# Hahn-echo decay constant for 1/f frequency noise

## Statement

Let the angular transition frequency of a qubit fluctuate as a stationary, zero-mean Gaussian process with the two-sided spectrum $S(\omega)=A/|\omega|$. Under the premises listed below, the coherence left after an ideal Hahn echo of total duration $t$ is

$$
W(t)=\exp\!\left(-\frac{A\,t^{2}\ln 2}{2\pi}\right)=\exp\!\left[-\left(\frac{t}{T_{2E}}\right)^{2}\right],
\qquad
T_{2E}=\sqrt{\frac{2\pi}{A\ln 2}} .
\tag{1}
$$

The decay is Gaussian in time, and $T_{2E}$ is the time at which the coherence has fallen to $1/e$. Equation (1) contains no cutoff frequency. It is the limit of the result for noise confined to a band $\omega_l\le|\omega|\le\omega_h$ as $\omega_l\to0$ and $\omega_h\to\infty$, in either order. For finite band edges the exponent $\chi=-\ln W$ falls short of its limiting value $\chi_\infty=(t/T_{2E})^2$ by a fraction that obeys

$$
0\le 1-\frac{\chi}{\chi_\infty}\le\frac{1}{\ln 2}\left[\frac{(\omega_l t)^2}{32}+\frac{8}{(\omega_h t)^2}\right].
\tag{2}
$$

If the noise comes from a voltage with the one-sided spectrum $a_V^2/f$, which shifts the qubit frequency with a slope $\kappa$ in hertz per volt, the decay constant is

$$
T_{2E}=\frac{1}{\pi\sqrt{2\ln 2}\;|\kappa|\,a_V}.
\tag{3}
$$

## Premises and conventions

**P1. Pure dephasing.** The qubit is a two-level system with basis states $|0\rangle$ and $|1\rangle$, the eigenstates of $\sigma_z$ with eigenvalues $+1$ and $-1$. In the frame rotating at the mean transition frequency, its Hamiltonian between pulses is

$$
H(s)=\tfrac12\hbar\,\delta\omega(s)\,\sigma_z .
$$

Here $s$ is the running time and $\delta\omega(s)$ is a real classical fluctuation of the angular frequency, independent of the state of the qubit. The model contains no energy relaxation.

**P2. Gaussian noise.** The process $\delta\omega(s)$ is stationary and Gaussian, with zero mean. Angle brackets denote the average over its realisations. The two-sided spectrum is defined by

$$
C(\tau)=\langle\delta\omega(s+\tau)\,\delta\omega(s)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,e^{-i\omega\tau}.
\tag{4}
$$

**P3. Form of the spectrum.** $S(\omega)=A/|\omega|$ for $\omega_l\le|\omega|\le\omega_h$, and $S=0$ elsewhere. The constant $A>0$ has the unit $\mathrm{s^{-2}}$. The variance of the frequency is then $C(0)=(A/\pi)\ln(\omega_h/\omega_l)$. Because this variance diverges when either edge is removed, the coherence is calculated for a finite band and the limits are taken afterwards.

**P4. Ideal echo.** At $s=0$ the qubit is prepared in $|{+x}\rangle=(|0\rangle+|1\rangle)/\sqrt2$. At $s=t/2$ an instantaneous rotation by $\pi$ about the $x$ axis is applied, represented by the operator $-i\sigma_x$. The state is read at $s=t$, so $t$ is the sum of both free intervals. The coherence is defined from the density matrix $\rho$ as $W=2\langle\rho_{01}(t)\rangle$, and equals 1 in the absence of noise.

**P5. Linear coupling to charge noise**, needed for Eq. (3). The charge noise is represented by an equivalent gate voltage $\delta V(s)$, with $\delta\omega=2\pi\kappa\,\delta V$ and constant $\kappa$. Its one-sided spectrum in the ordinary frequency $f=\omega/2\pi$ is normalised by $\langle\delta V^2\rangle=\int_0^\infty S_V^{(1)}(f)\,df$. It equals $a_V^2/f$ within the band of P3 and vanishes outside it. The amplitude $a_V>0$ has the unit volt.

## Proof

### Step 1. The echo phase

The Hamiltonians of P1 at different times commute. The two free intervals therefore produce the rotations $e^{-i\varphi_1\sigma_z/2}$ and $e^{-i\varphi_2\sigma_z/2}$, with

$$
\varphi_1=\int_0^{t/2}\delta\omega(s)\,ds,\qquad \varphi_2=\int_{t/2}^{t}\delta\omega(s)\,ds .
$$

Since $\sigma_z\sigma_x=-\sigma_x\sigma_z$, moving the pulse operator to the left through the second rotation reverses the sign of that rotation:

$$
U=e^{-i\varphi_2\sigma_z/2}\,(-i\sigma_x)\,e^{-i\varphi_1\sigma_z/2}=-i\sigma_x\,e^{-i\varphi\sigma_z/2},\qquad \varphi=\varphi_1-\varphi_2 .
$$

The final state is $U|{+x}\rangle=-i\,(e^{i\varphi/2}|0\rangle+e^{-i\varphi/2}|1\rangle)/\sqrt2$, so that $2\rho_{01}=e^{i\varphi}$ for each realisation. Define the switching function $y(s)$ as $+1$ in the first interval and $-1$ in the second. Then

$$
W=\langle e^{i\varphi}\rangle,\qquad \varphi=\int_0^t y(s)\,\delta\omega(s)\,ds .
\tag{5}
$$

A frequency offset that stays constant during the sequence gives $\varphi=0$, because $y$ integrates to zero.

### Step 2. The Gaussian average

By Eq. (5), $\varphi$ is a limit of linear combinations of jointly Gaussian variables of zero mean. It is therefore itself Gaussian with zero mean, and its variance $v=\langle\varphi^2\rangle$ is finite because $C(0)$ is finite. The characteristic function of the Gaussian distribution gives

$$
W=\int_{-\infty}^{\infty}\frac{d\varphi}{\sqrt{2\pi v}}\;e^{-\varphi^2/2v}\,e^{i\varphi}=e^{-v/2},
\qquad\text{so}\qquad \chi=\tfrac12\langle\varphi^2\rangle .
\tag{6}
$$

No expansion in the noise strength has been made. The coherence is real, and the probability of finding the qubit in $|{+x}\rangle$ at the end is $(1+W)/2$.

### Step 3. The variance as an integral over frequency

Squaring the phase in Eq. (5) and averaging gives

$$
\langle\varphi^2\rangle=\int_0^t ds\int_0^t ds'\;y(s)\,y(s')\,C(s-s').
$$

Insert Eq. (4). The integrand is bounded and the domain is finite, so the order of integration may be exchanged. The two time integrals then factorise into $Y(-\omega)Y(\omega)$, where

$$
Y(\omega)=\int_0^t y(s)\,e^{i\omega s}\,ds .
$$

As $y$ is real, $Y(-\omega)=Y(\omega)^*$, and the product is the even function $|Y(\omega)|^2$, called the filter function. The spectrum is even too. Negative frequencies thus contribute as much as positive ones, and the resulting factor 2 cancels the factor $1/2$ of Eq. (6):

$$
\chi=\frac12\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,|Y(\omega)|^2=\frac{A}{2\pi}\int_{\omega_l}^{\omega_h}\frac{|Y(\omega)|^2}{\omega}\,d\omega .
\tag{7}
$$

Steps 2 and 3 have not used the position of the pulse, so Eq. (7) holds for any piecewise constant $y(s)=\pm1$.

### Step 4. The echo filter

For the switching function of the echo,

$$
Y(\omega)=\frac{e^{i\omega t/2}-1}{i\omega}-\frac{e^{i\omega t}-e^{i\omega t/2}}{i\omega}=\frac{i}{\omega}\left(1-e^{i\omega t/2}\right)^2 .
$$

With $|1-e^{i\omega t/2}|^2=4\sin^2(\omega t/4)$, the filter function becomes

$$
|Y(\omega)|^2=\frac{16\sin^4(\omega t/4)}{\omega^2}.
\tag{8}
$$

Substitute this into Eq. (7) and change to the variable $x=\omega t/4$. Since $16\,d\omega/\omega^3=t^2\,dx/x^3$,

$$
\chi=\frac{A t^2}{2\pi}\int_{x_l}^{x_h}\frac{\sin^4x}{x^3}\,dx,\qquad x_l=\frac{\omega_l t}{4},\quad x_h=\frac{\omega_h t}{4}.
\tag{9}
$$

The integrand is non-negative. It is at most $x$, because $|\sin x|\le x$, and at most $1/x^3$, because $|\sin x|\le1$. The first bound makes the integral converge at zero and the second makes it converge at infinity, each independently of the other edge. Both cutoffs can therefore be removed, in either order. The integral then becomes a pure number, and the whole time dependence of $\chi$ lies in the factor $t^2$.

### Step 5. The integral

For a smooth function $g$, two integrations by parts give

$$
\int_{x_l}^{x_h}\frac{g(x)}{x^3}\,dx=\left[-\frac{g(x)}{2x^2}-\frac{g'(x)}{2x}\right]_{x_l}^{x_h}+\frac12\int_{x_l}^{x_h}\frac{g''(x)}{x}\,dx .
\tag{10}
$$

Take $g=\sin^4x=\tfrac18(3-4\cos2x+\cos4x)$, for which

$$
g'=\sin2x-\tfrac12\sin4x,\qquad g''=2(\cos2x-\cos4x).
$$

The bracket in Eq. (10) vanishes as $x_l\to0$, where $g$ is of order $x^4$ and $g'$ of order $x^3$. It also vanishes as $x_h\to\infty$, because $g$ and $g'$ are bounded. In the remaining integral, put $u=2x$ in the first cosine term and $u=4x$ in the second. The common part of the two ranges cancels, leaving

$$
\int_{x_l}^{x_h}\frac{\cos2x-\cos4x}{x}\,dx=\int_{2x_l}^{4x_l}\frac{\cos u}{u}\,du-\int_{2x_h}^{4x_h}\frac{\cos u}{u}\,du .
$$

As $x_l\to0$, $\cos u$ tends to 1 uniformly over the first range, and the first term tends to $\ln(4x_l/2x_l)=\ln2$. One more integration by parts turns the second integral into $[\sin u/u]+\int(\sin u/u^2)\,du$, taken between the same limits. Its modulus is at most $1/x_h$ and tends to zero. Hence

$$
\int_0^\infty\frac{\sin^4x}{x^3}\,dx=\ln2 .
\tag{11}
$$

Equations (9) and (11) give $\chi_\infty=At^2\ln2/2\pi$. Setting $\chi_\infty=1$ gives $T_{2E}$, which proves Eq. (1).

### Step 6. Finite band edges

The difference $\chi_\infty-\chi$ consists of the two parts of the integral (11) that lie outside the band. Both are non-negative, and the bounds of Step 4 give

$$
\int_0^{x_l}\frac{\sin^4x}{x^3}\,dx\le\frac{x_l^2}{2}=\frac{(\omega_lt)^2}{32},\qquad
\int_{x_h}^\infty\frac{\sin^4x}{x^3}\,dx\le\frac{1}{2x_h^2}=\frac{8}{(\omega_ht)^2}.
$$

Dividing their sum by $\ln 2$ proves Eq. (2). Equation (1) thus describes band-limited noise at times with $\omega_lt\ll1\ll\omega_ht$, with a relative error in the exponent bounded by Eq. (2).

### Step 7. Conversion from voltage noise

Let $S_V(\omega)$ be the two-sided voltage spectrum in the convention of Eq. (4). Folding the negative frequencies onto the positive ones and using $d\omega/2\pi=df$ gives $S_V^{(1)}(f)=2S_V(2\pi f)$. By P5, therefore, $S_V(\omega)=\pi a_V^2/|\omega|$ within the band. The linear coupling multiplies the spectrum by $(2\pi\kappa)^2$, so

$$
A=4\pi^3\kappa^2a_V^2 .
\tag{12}
$$

Then $\chi_\infty=2\pi^2\ln2\;\kappa^2a_V^2t^2$, and setting this equal to 1 proves Eq. (3).

## Consequences

**Noise strength from the decay.** Inverting Eq. (1) gives $A=2\pi/(T_{2E}^2\ln2)$. Doubling the noise power shortens $T_{2E}$ by a factor $\sqrt2$. For independent sources that each satisfy P2 and P3, the spectra add, and so do the values of $1/T_{2E}^2$.

**Frequencies that set the decay.** Since $x=\pi ft/2$, Eqs. (9) and (11) give the share of $\chi_\infty$ supplied by any frequency interval. The two decades from $f=1/(10t)$ to $f=10/t$ supply the fraction

$$
\frac{1}{\ln2}\int_{\pi/20}^{5\pi}\frac{\sin^4x}{x^3}\,dx ,
$$

which amounts to 98.1 %.

**Condition for a finite infrared limit.** For any switching function, $|Y(\omega)|^2$ is smooth and even, so it equals $Y(0)^2+O(\omega^2)$ at low frequency. The integral in Eq. (7) therefore stays finite as $\omega_l\to0$ if and only if $Y(0)=\int_0^t y\,ds$ vanishes. A single pulse at $s=\theta t$, with $0<\theta<1$, gives $Y(0)=(2\theta-1)t$. The absence of an infrared cutoff from Eq. (1) thus requires the pulse to lie at the midpoint.

**Comparison with free decay.** Without the pulse, $y=1$ and $|Y|^2=4\sin^2(\omega t/2)/\omega^2$. Insert this in Eq. (7), put $x=\omega t/2$, let $\omega_h\to\infty$ and apply Eq. (10) with $g=\sin^2x$. The exponent of the free decay is

$$
\chi_0=\frac{At^2}{2\pi}\,J(\omega_lt),\qquad
J(z)=\int_{z/2}^\infty\frac{\sin^2x}{x^3}\,dx=\frac{2\sin^2(z/2)}{z^2}+\frac{\sin z}{z}-\operatorname{Ci}(z),
$$

where $\operatorname{Ci}(z)=-\int_z^\infty(\cos u/u)\,du$ is the cosine integral. Its expansion $\operatorname{Ci}(z)=\gamma+\ln z+O(z^2)$, with Euler's constant $\gamma$, gives $J(z)=\ln(1/z)+\tfrac32-\gamma+O(z^2)$, which diverges as $z\to0$. Define $T_2^*$ as the first time at which $\chi_0=1$. Eliminating $A$ with Eq. (1) yields

$$
\left(\frac{T_{2E}}{T_2^*}\right)^2=\frac{J(\omega_lT_2^*)}{\ln2}.
\tag{13}
$$

## Numerical illustration: a MOS spin qubit at 1 K

Consider a model of an electron spin in a silicon MOS quantum dot that satisfies P1 to P5, operated at 1 K. The assumed Stark slope is $\kappa$ = 50 MHz/V, and the assumed voltage-noise amplitude at this temperature is $a_V$ = 100 µV. To represent the increase of charge noise on warming, the noise power $a_V^2$ is assumed proportional to temperature, with $\kappa$ fixed. A reference temperature of 0.1 K serves for comparison. All results below belong to this model.

Equation (12) gives $A$, and Eq. (1) gives the decay constant and the coherence:

| Quantity | At 0.1 K | At 1 K |
|---|---|---|
| $a_V$ in µV | 31.6 | 100 |
| $A$ in $\mathrm{s^{-2}}$ | 3.10 × 10⁸ | 3.10 × 10⁹ |
| $T_{2E}$ in µs | 171 | 54.1 |
| $W$ at $t$ = 50 µs | 0.918 | 0.425 |

The noise power rises by a factor of 10, and the echo time shortens by the square root of this, a factor of 3.16. At 1 K and $t=T_{2E}$, the two decades that supply 98.1 % of the exponent run from 1.85 kHz to 185 kHz.

Now confine the noise to an assumed band from $\omega_l/2\pi$ = 0.01 Hz to $\omega_h/2\pi$ = 10 MHz. At 1 K and $t=T_{2E}$, Eq. (2) bounds the relative reduction of the exponent by 5.2 × 10⁻¹³ from the lower edge and by 1.0 × 10⁻⁶ from the upper edge. With the same lower edge and $\omega_h\to\infty$, the solution of Eq. (13) is $T_2^*$ = 11.6 µs, so the echo lengthens the decay time by a factor of 4.66.

Raising the lower edge to a second assumed value, 1 Hz, lengthens $T_2^*$ to 14.1 µs. The bound on the lower-edge reduction of the echo exponent then becomes 5.2 × 10⁻⁹. For both choices of the lower edge, the echo exponent at $t=T_{2E}$ differs from 1 by less than 1.0 × 10⁻⁶, up to rounding of this bound, and the model qubit at 1 K has $T_{2E}$ = 54.1 µs.

The coherence $W$ is plotted against the total duration $t$ for the echo of Eq. (1) at 1 K and 0.1 K, and for the free decay $e^{-\chi_0}$ at 1 K with $\omega_h\to\infty$ and lower edges $\omega_l/2\pi$ of 0.01 Hz and 1 Hz. The free decay depends visibly on the lower edge, whereas one echo curve serves for both edges and reaches $1/e$ only at the marked time $T_{2E}$ = 54.1 µs. Cooling to 0.1 K moves the echo curve along the logarithmic time axis by a factor of 3.16 without changing its shape.

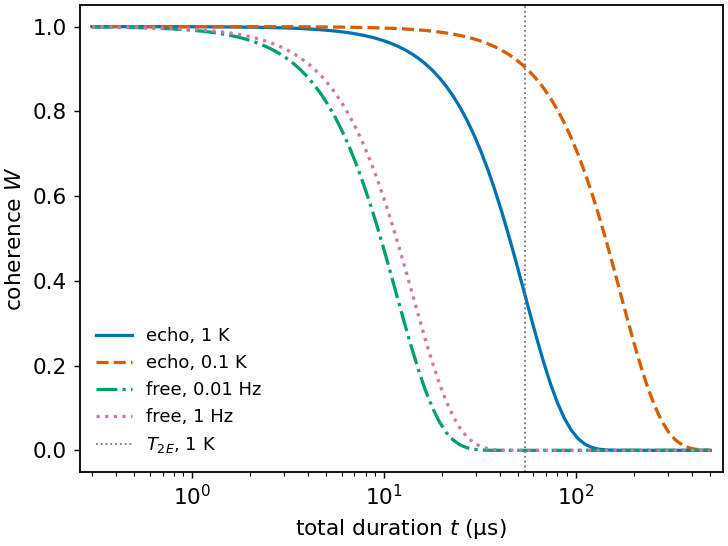

